Three-phase region of a butterfly (A₅) model for CO₂–methanol–water

Problem. I model a ternary fluid of the CO₂–methanol–water kind near a tricritical point by the dimensionless Landau potential

ψ(x) = x⁶ + a₄x⁴ + a₃x³ + a₂x² + a₁x,

whose global minima are the equilibrium phases (mean-field premise). I assume

a₄ = −λ(Tₜ − T), a₃ = −κ(p − pₘ), pₘ = pₜ − s(Tₜ − T),

with two chemical potentials adjusting a₂ and a₁ independently, and a mass density ρ = ρₜ + ρ₁x. All parameters are assumed, so the results belong to the model: Tₜ = 320 K, pₜ = 10 MPa, s = 0.15 MPa/K, λ = 0.06 K⁻¹, κ = 0.5 MPa⁻¹, ρₜ = 600 kg/m³, ρ₁ = 400 kg/m³.

(a) Justify the four coefficients, and find the number of components needed and the exponents δ and β.
(b) Find the three-phase pressure window at T = 316 K.
(c) Find the coexisting densities at that temperature and p = 9.43 MPa.

Solution.

(a) I start from a smooth potential degenerate as xᵏ⁺¹ (type Aₖ). By Mather's unfolding theorem, a smooth family through it reduces locally to xᵏ⁺¹ plus lower powers. The constant does not move the minima, and the shift x → x − aₖ/(k + 1) removes the xᵏ term, leaving k − 1 coefficients. Stability requires odd k. For k = 3, 5, 7, two, three and four minima merge, giving critical, tricritical and fourth-order points.

With C components, the Gibbs–Duhem relation ties together T, p and the C chemical potentials, leaving C + 1 independent fields. I assume no symmetry, so making all coefficients vanish imposes k − 1 independent conditions. Hence C + 1 ≥ k − 1, or

C ≥ k − 2.

The butterfly, k = 5, has four coefficients and needs three components. In a ternary it uses all four fields and is an isolated point.

With a₁ alone nonzero, ψ′ = 0 gives (k + 1)xᵏ = −a₁, so δ = k. With a₂ < 0 alone, xᵏ⁻¹ = −2a₂/(k + 1), so |x| ∝ (−a₂)^β with β = 1/(k − 1). Here δ = 5 and β = 1/4.

(b) Three equally deep minima make ψ − ψₘᵢₙ a sextic with three double roots, the square of a cubic q. The missing x⁵ term forces the roots to sum to zero, so I write, with r > 0,

q = x³ − 3r²x − 2r³c.

Squaring and matching coefficients gives

a₄ = −6r², a₃ = −4r³c, a₂ = 9r⁴, a₁ = 12r⁵c.

Substituting x = 2r cos φ turns q into 2r³(cos 3φ − c), so three distinct real roots exist for |c| < 1:

xⱼ = 2r cos[(arccos c + 2πj)/3], j = 0, 1, 2.

In terms of the fields,

r = √[λ(Tₜ − T)/6] = 0.200, c = κ(p − pₘ)/(4r³).

The window is centred on pₘ = 9.400 MPa and has width

Δp = 8r³/κ = 0.128 MPa,

running from 9.336 MPa to 9.464 MPa. At its edges c = ±1 and q = (x ± r)²(x ∓ 2r). These are critical end points: the two lighter phases merge at the upper pressure, the two denser ones at the lower.

(c) At 9.43 MPa, c = 0.469. The roots and densities are

x₁ = −0.309, ρ = 476 kg/m³,
x₂ = −0.0648, ρ = 574 kg/m³,
x₀ = 0.374, ρ = 750 kg/m³.

As T rises to Tₜ at fixed c, the window closes as (Tₜ − T)^(3/2) and the density differences as r ∝ (Tₜ − T)^(1/2). Since a₂ = 9r⁴ ∝ (Tₜ − T)² along this path, the differences still scale as the 1/4 power of a₂.

How do the three coexisting densities change as the pressure crosses the window? The plot follows them at fixed T = 316 K between the two critical end points, with the pressure of part (c), 9.43 MPa, marked. The middle phase separates from the dense one at 9.336 MPa and 680 kg/m³, grows lighter with rising pressure while the other two grow denser, and merges with the light one at 9.464 MPa and 520 kg/m³.

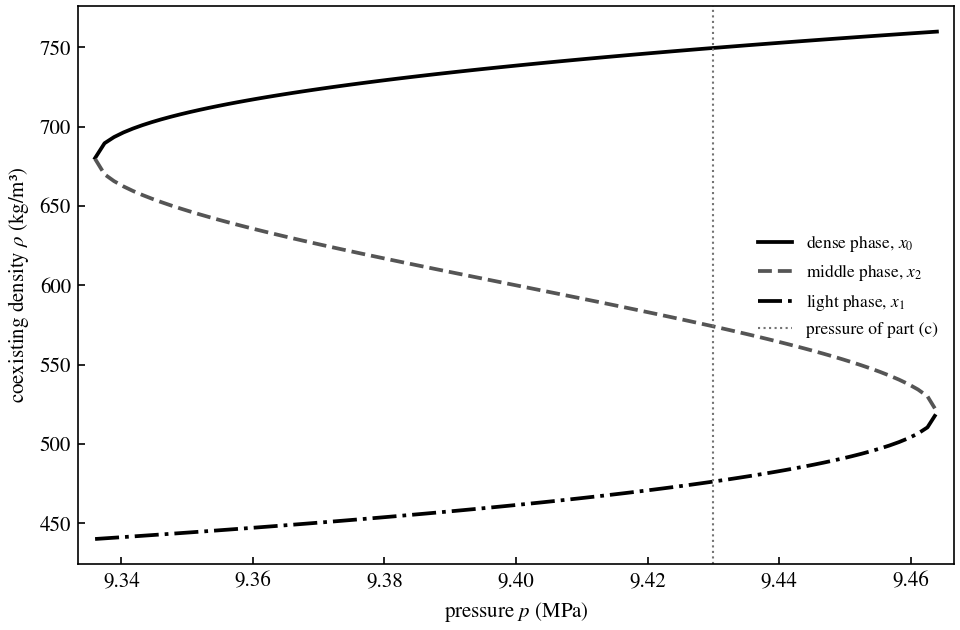

